Tilted-field coincidence of spin and Landau splittings in a two-dimensional electron gas

1. Statement and premises

A magnetic field of magnitude B makes the angle θ with the normal of an electron layer. The orbital splitting follows the field component along the normal, and the spin splitting follows the whole field. Tilting the field therefore changes the ratio of the two splittings. Whenever the spin splitting equals r Landau spacings, with r a positive integer, levels of opposite spin coincide. The angle θ_r at which this happens obeys

cos θ_r = |g| m / (2 r m₀),

where m is the in-plane effective mass, m₀ the free-electron mass and g the g-factor of the layer. The derivation rests on five premises.

(a) The electrons are independent and move in a clean layer. Their in-plane mass m is isotropic and does not depend on position. Motion along the normal z has the mass m_z and the confining potential V(z).

(b) The orbital state along z is one fixed, normalised subband function φ(z) with finite first and second moments. The Hamiltonian is projected onto this function, so the field does not mix subbands.

(c) The g-factor is isotropic, non-zero and independent of the field and of the Landau level.

(d) Spin-orbit coupling is left out of the Hamiltonian.

(e) The field is uniform, with B > 0 and 0 ≤ θ < π/2.

SI units are used. The electron charge is −e with e > 0, and the Bohr magneton is μ_B = eħ/(2m₀). The axes are chosen so that the field lies in the xz plane:

B = B n, n = (sin θ, 0, cos θ).   (1)

2. Hamiltonian and gauge

A vector potential for this field is

A = (0, B(x cos θ − z sin θ), 0).   (2)

Its curl has the components −∂A_y/∂z = B sin θ along x, zero along y, and ∂A_y/∂x = B cos θ along z, which is the field (1). For a particle of charge −e the kinetic momentum is p + eA. The spin magnetic moment of the electron is −½ g μ_B σ, with σ the vector of Pauli matrices, and its energy in the field is minus the scalar product of moment and field. The Hamiltonian is thus

H = [p_x² + (p_y + eA_y)²]/(2m) + p_z²/(2m_z) + V(z) + ½ g μ_B B n·σ.   (3)

The orbital terms contain no spin operator, and the last term contains no orbital operator. The two parts commute, so their eigenvalues can be found separately and added.

3. Projection onto the subband

Denote by z̄ the mean position of the electron in the state φ, and by s² its variance:

z̄ = ∫ z |φ|² dz, s² = ∫ (z − z̄)² |φ|² dz.   (4)

Separate the mean position from the y component of the kinetic momentum by writing

p_y + eA_y = Q − eB sin θ (z − z̄), Q = p_y + eB cos θ x − eB sin θ z̄.   (5)

The operator Q does not act on z. Squaring (5) gives

(p_y + eA_y)² = Q² − 2eB sin θ Q (z − z̄) + e²B² sin²θ (z − z̄)².   (6)

Now take the average over φ. The middle term vanishes because the mean of z − z̄ is zero, and the last term gives the variance. The projected orbital Hamiltonian is

H_orb = (p_x² + Q²)/(2m) + E₀ + D, D = e²B² s² sin²θ/(2m),   (7)

where E₀ is the average of p_z²/(2m_z) + V(z) in the state φ.

The in-plane field component enters (7) in two places. In Q it adds a constant to the momentum, which shifts the centre of the orbit, as the next section shows. In D it adds an energy that is the same for every in-plane state and both spins. Neither changes an energy difference between levels at a given field. This is the sense in which the orbital motion is purely perpendicular: its level spacing depends on B cos θ alone. The thickness of the layer need not be zero for this conclusion; premise (b) suffices.

4. Landau levels

The Hamiltonian (7) does not contain the coordinate y. Its eigenfunctions can be taken proportional to exp(iky), on which p_y has the value ħk. Then

Q = eB cos θ (x − X), X = z̄ tan θ − ħk/(eB cos θ).   (8)

Define the cyclotron frequency by the normal field component,

ω_c = eB cos θ/m.   (9)

Since (eB cos θ)²/(2m) = ½ m ω_c², the in-plane part of (7) is a harmonic oscillator centred at X:

h = p_x²/(2m) + ½ m ω_c² (x − X)².   (10)

Its spectrum follows from the operator

a = [m ω_c (x − X) + i p_x]/√(2mħω_c).

From [x, p_x] = iħ one obtains [a, a†] = 1. Multiplying out the product gives

a†a = [m² ω_c² (x − X)² + p_x² + i m ω_c [x, p_x]]/(2mħω_c) = h/(ħω_c) − ½.   (11)

Let ψ be a normalised eigenfunction of a†a with eigenvalue λ. The squared norm of aψ is λ, so λ ≥ 0. The commutator shows that aψ, unless it vanishes, has the eigenvalue λ − 1. Repeated application would produce negative eigenvalues unless the sequence ends, and it ends when a acts on a state of eigenvalue zero. Hence λ is a non-negative integer N. The state with N = 0 exists, because aψ = 0 has the normalisable Gaussian solution ψ ∝ exp[−m ω_c (x − X)²/(2ħ)]. Repeated application of a† to it supplies every higher integer. The orbital energies are therefore

E₀ + D + ħω_c (N + ½), N = 0, 1, 2, …   (12)

They do not depend on k. To count the states in one level, take a rectangle with sides L_x and L_y and periodic boundary conditions along y, and neglect its edges. The allowed values of k are spaced by 2π/L_y. The condition that X lies within the length L_x admits an interval of k of length eB cos θ L_x/ħ. The number of states is the ratio of this interval to the spacing. Per unit area and for one spin it is

n_L = eB cos θ/h,   (13)

in which h denotes Planck's constant, not the oscillator Hamiltonian of (10).

5. Spin levels

In the basis of σ_z the component of the Pauli vector along the field is the matrix

n·σ = ( cos θ, sin θ ; sin θ, −cos θ ),

where the semicolon separates the rows. Its square is the unit matrix, since cos²θ + sin²θ = 1 on the diagonal and the off-diagonal products cancel. Its eigenvalues can thus be +1 or −1, and because its trace is zero both occur. The spin energies are ±½ |g| μ_B B at every tilt angle, and the spin splitting is

E_Z = |g| μ_B B.   (14)

Label the spin state of higher energy by τ = +1 and that of lower energy by τ = −1. This labelling covers both signs of g: a change of sign exchanges the spin directions belonging to τ = +1 and τ = −1 and leaves the energies unchanged. The complete spectrum is

E(N, τ) = E₀ + D + ħω_c (N + ½) + ½ τ E_Z.   (15)

6. The coincidence condition

Two levels of equal τ and different N differ by a non-zero multiple of ħω_c, so they cannot coincide. A coincidence requires opposite τ. Let the level with τ = +1 have the Landau index N and the level with τ = −1 the index N + r. Their difference is

E(N, +1) − E(N + r, −1) = E_Z − r ħω_c.   (16)

The terms E₀ and D have cancelled. The difference vanishes when E_Z = r ħω_c. As both energies are positive, r must be a positive integer. Inserting (9) and (14) gives

|g| (eħ/(2m₀)) B = r ħ eB cos θ/m.   (17)

Division by eħB and multiplication by m/r yield

cos θ_r = |g| m/(2 r m₀).   (18)

The field strength has dropped out, and so has N. At the angle θ_r every level (N, +1) therefore coincides with the level (N + r, −1), at any field to which the premises apply.

7. Existence and order of the angles

The ratio of the two splittings is

ρ(θ) = E_Z/(ħω_c) = ρ₀/cos θ, ρ₀ = |g| m/(2m₀).   (19)

As θ rises from 0 towards π/2, the cosine falls steadily from 1 towards 0, and ρ rises steadily from ρ₀ without bound. Each integer r ≥ ρ₀ is reached at one angle, and a positive integer below ρ₀ is not reached. The angles θ_r increase with r. If ρ₀ ≤ 1, the sequence begins with r = 1, and (18) gives cos θ_r = (cos θ₁)/r for the later members.

At the r-th coincidence the levels (0, −1) to (r − 1, −1) have no partner, because a partner would need a negative Landau index. All levels above them are pairs. For r = 1 there is a single unpaired level, the lowest one.

8. Energy gaps near the first coincidence

The coincidence can be expressed as the closing of gaps at particular fillings. Let n_s be the sheet density and ν = n_s/n_L the number of filled spin-resolved levels at zero temperature. By (13), ν stays fixed when the sample is tilted at constant n_s and constant normal component B cos θ. Measure energies from E₀ + D in units of ħω_c, so that the two ladders are

ε₋(N) = N + ½ − ρ/2, ε₊(N) = N + ½ + ρ/2.   (20)

Take 0 < ρ < 2 and an integer k ≥ 1, and consider the two levels ε₋(k) and ε₊(k − 1). The levels ε₋(0) to ε₋(k − 1) lie below both. So do the levels ε₊(0) to ε₊(k − 2), if there are any, because ε₊(k − 2) < ε₋(k) is equivalent to ρ < 2. These are k + (k − 1) = 2k − 1 levels. All remaining levels lie above both, because ε₋(k + 1) > ε₊(k − 1) is again equivalent to ρ < 2, and ε₊(k) exceeds both ε₊(k − 1) and ε₋(k). The two levels considered are hence numbers 2k and 2k + 1 in the ordered spectrum. Their difference is the gap at even filling ν = 2k:

Δ_even = ħω_c |1 − ρ| = |ħω_c − E_Z|.   (21)

The mean of the two levels is k in the units of (20). Successive pairs are thus centred one Landau spacing apart, and the gap from the upper member of one pair to the lower member of the next is

Δ_odd = ħω_c (1 − |1 − ρ|), for ν = 2k + 1 with k ≥ 1.   (22)

At the first coincidence ρ = 1, so that Δ_even vanishes for every even filling and Δ_odd reaches its largest value, ħω_c. If ρ₀ ≤ 1, then ρ = cos θ₁/cos θ, and (21) becomes Δ_even = ħω_c |1 − cos θ₁/cos θ| at fixed normal field.

9. What the angle determines

Solving (18) for the material parameters gives

|g| m/m₀ = 2 r cos θ_r.   (23)

A coincidence angle with known r determines the product of |g| and m. It does not determine either factor separately, because multiplying |g| by a positive number and dividing m by the same number leaves every θ_r unchanged.

Suppose that the true angle is θ_r and that the angle is read as θ_r + δ. The product inferred from (23) is then the true product multiplied by

cos(θ_r + δ)/cos θ_r = cos δ − tan θ_r sin δ.   (24)

The factor tan θ_r makes the inference more sensitive to an angular error as θ_r approaches π/2.

10. Numerical illustration: a model AlGaN/GaN channel

Consider a model AlGaN/GaN channel with an assumed isotropic g-factor g = 2 and an assumed in-plane mass m = 0.2 m₀. The first coincidence, r = 1, is sought at a fixed normal field component of 3 T. All results below belong to this model.

Equation (18) gives cos θ₁ = 0.200, hence

θ₁ = 78.5°.

The total field at this tilt is B = (B cos θ₁)/cos θ₁ = 15 T. The Landau spacing from (9) is ħω_c = 1.74 meV, and the spin splitting from (14) is E_Z = 1.74 meV. The two agree, as the condition for r = 1 demands.

Measured from E₀ + D, the level N = 0 with the higher spin energy lies at ½ħω_c + ½E_Z = 1.74 meV. The level N = 1 with the lower spin energy lies at (3/2)ħω_c − ½E_Z = 1.74 meV, which is the same energy.

With the field along the normal and the same normal component, the gap (21) at even filling is 1.39 meV. Tilting to θ₁ closes it.

How do the gaps at even and odd filling change as the layer is tilted through the first coincidence? The plot shows Δ_even from (21) and Δ_odd from (22), the latter for odd fillings from ν = 3 upwards, against θ for g = 2, m = 0.2 m₀ and a fixed normal field component of 3 T. Both gaps change little at small tilt; at θ₁ the even gap closes while the odd gap peaks at ħω_c, and beyond θ₁ the even gap reopens at the expense of the odd one.

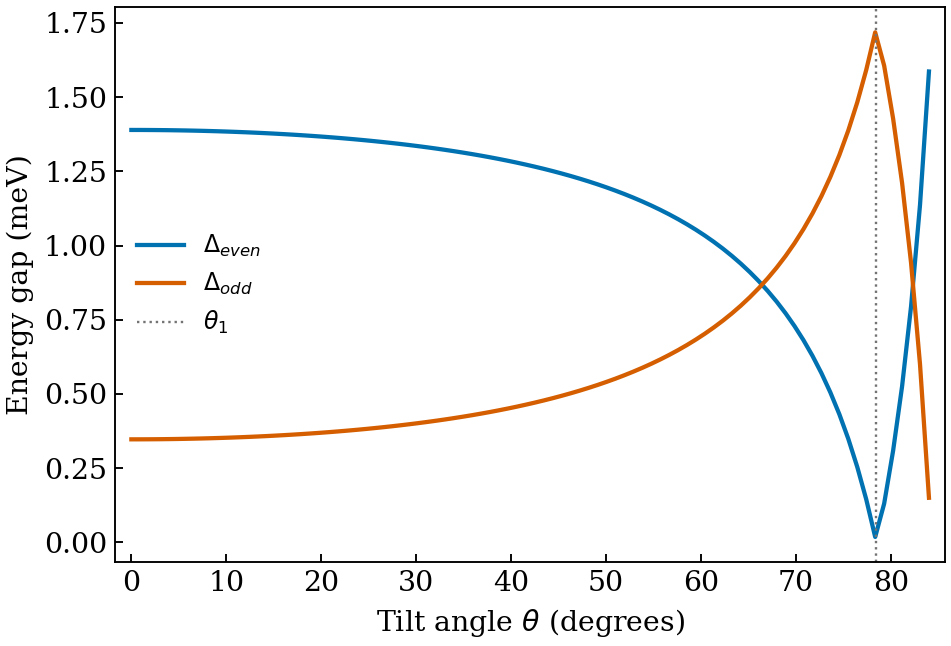

If the coincidence angle were read 1° too large, (24) shows that the inferred product |g| m/m₀ would be 8.57 percent too small.